# PML setting for the mode norm at $10^{-6}$

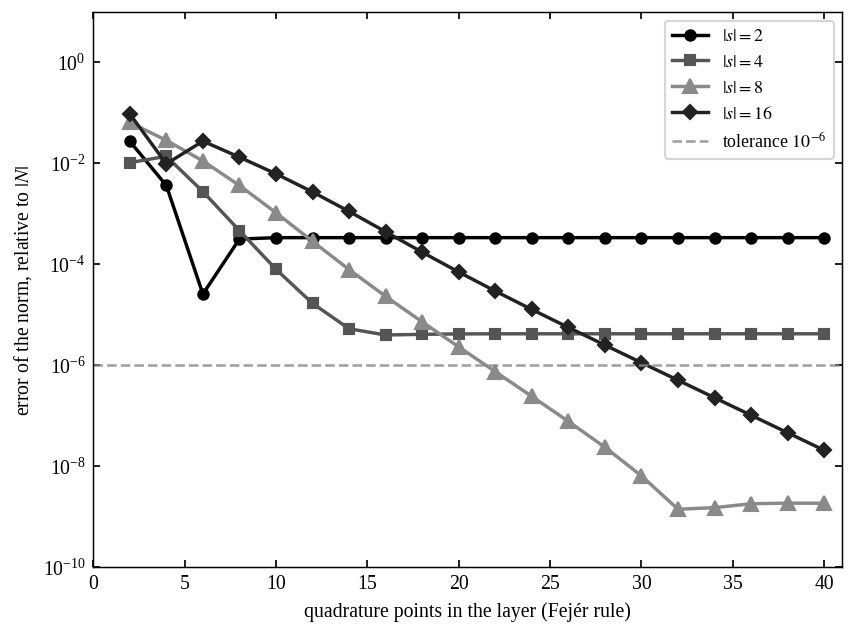

Hi Nomvula,

For the 500 Å layer, use $|s|=8$ with 24 Fejér points. That is one marker beyond the first triangle below the dashed line, which passes with little to spare.

The curves are for the electric dipole quasinormal mode of our 200 Å Drude sphere, at $4.725-0.211i$ eV. The layer starts at $R_p=400$ Å from the centre, and the stretch $s$ has a phase of 45°. Only the layer's part of the norm $N$ is integrated numerically; the reference is its closed form for an infinite layer.

**Why not a weaker stretch?** Follow the circles and the squares to the right. Both level off above the tolerance, and no number of points will bring them down. What remains is the tail cut off at the back of the layer. It scales roughly as $e^{-2\,\mathrm{Im}(ks)L}/|\tilde r|^2$, with $k$ the complex wavenumber, $L$ the thickness and $\tilde r$ the complex radius at the back. Here the exponential is $e^{-1.62|s|}$. Going from $|s|=4$ to 8 multiplies it by 0.0015, and the $1/|\tilde r|^2$ factor contributes another 0.29, so the floor should drop by a factor of about $4\times10^{-4}$. Apply that to the level of the squares and you land where the triangles flatten.

This matters for your convergence script. If it only compares successive point counts, it will accept $|s|=2$ from about 10 points on, with the error you can read off the flat black line. The low circle at 6 points is no better setting: it lies below its own floor, which can only happen when quadrature error and missing tail partly cancel.

**Why not a stronger one?** Find the first diamond below the dashed line and compare its point count with that of the first triangle. The difference is what $|s|=16$ costs you, and at this tolerance it buys nothing.

The slower convergence can be predicted. The continued vacuum field is singular at $\tilde r=0$, and on the interval $[-1,1]$ used by the quadrature, a larger $|s|$ brings that point closer to the end. The error should then fall as $\rho^{-m}$ for $m$ points, with

$$\rho=\left|z+\sqrt{z^2-1}\right|,\qquad z=1+\frac{2R_p}{sL}.$$

This gives $\rho=1.79$ for $|s|=8$ and 1.51 for $|s|=16$, or 2.5 and 1.8 decades per ten points. Check both between 20 and 30 points, where the two curves are nearly straight. So the slope is set by $R_p/(|s|L)$, and the wavelength does not enter it. If you move the layer closer to the sphere, expect to need more points.

**Could you go in between?** For the integral alone, yes. Scaling the floor in the same way puts $|s|=6$ near $8\times10^{-8}$, and it should need fewer points than 8. I would still stay at 8 if the mode itself comes from a solver with a conductor behind the layer. The reflected wave then shifts the eigenfrequency, an error that these curves leave out because they use the exact mode. At $|s|=6$ and 500 Å that shift is $2.6\times10^{-5}$ eV, already more than $10^{-6}$ of the mode energy. The exponential reduces it by a factor of about 25 at $|s|=8$, to roughly $10^{-6}$ eV.

So: $s=8e^{i\pi/4}$, $L=500$ Å, 24 points.

Best,
Mateus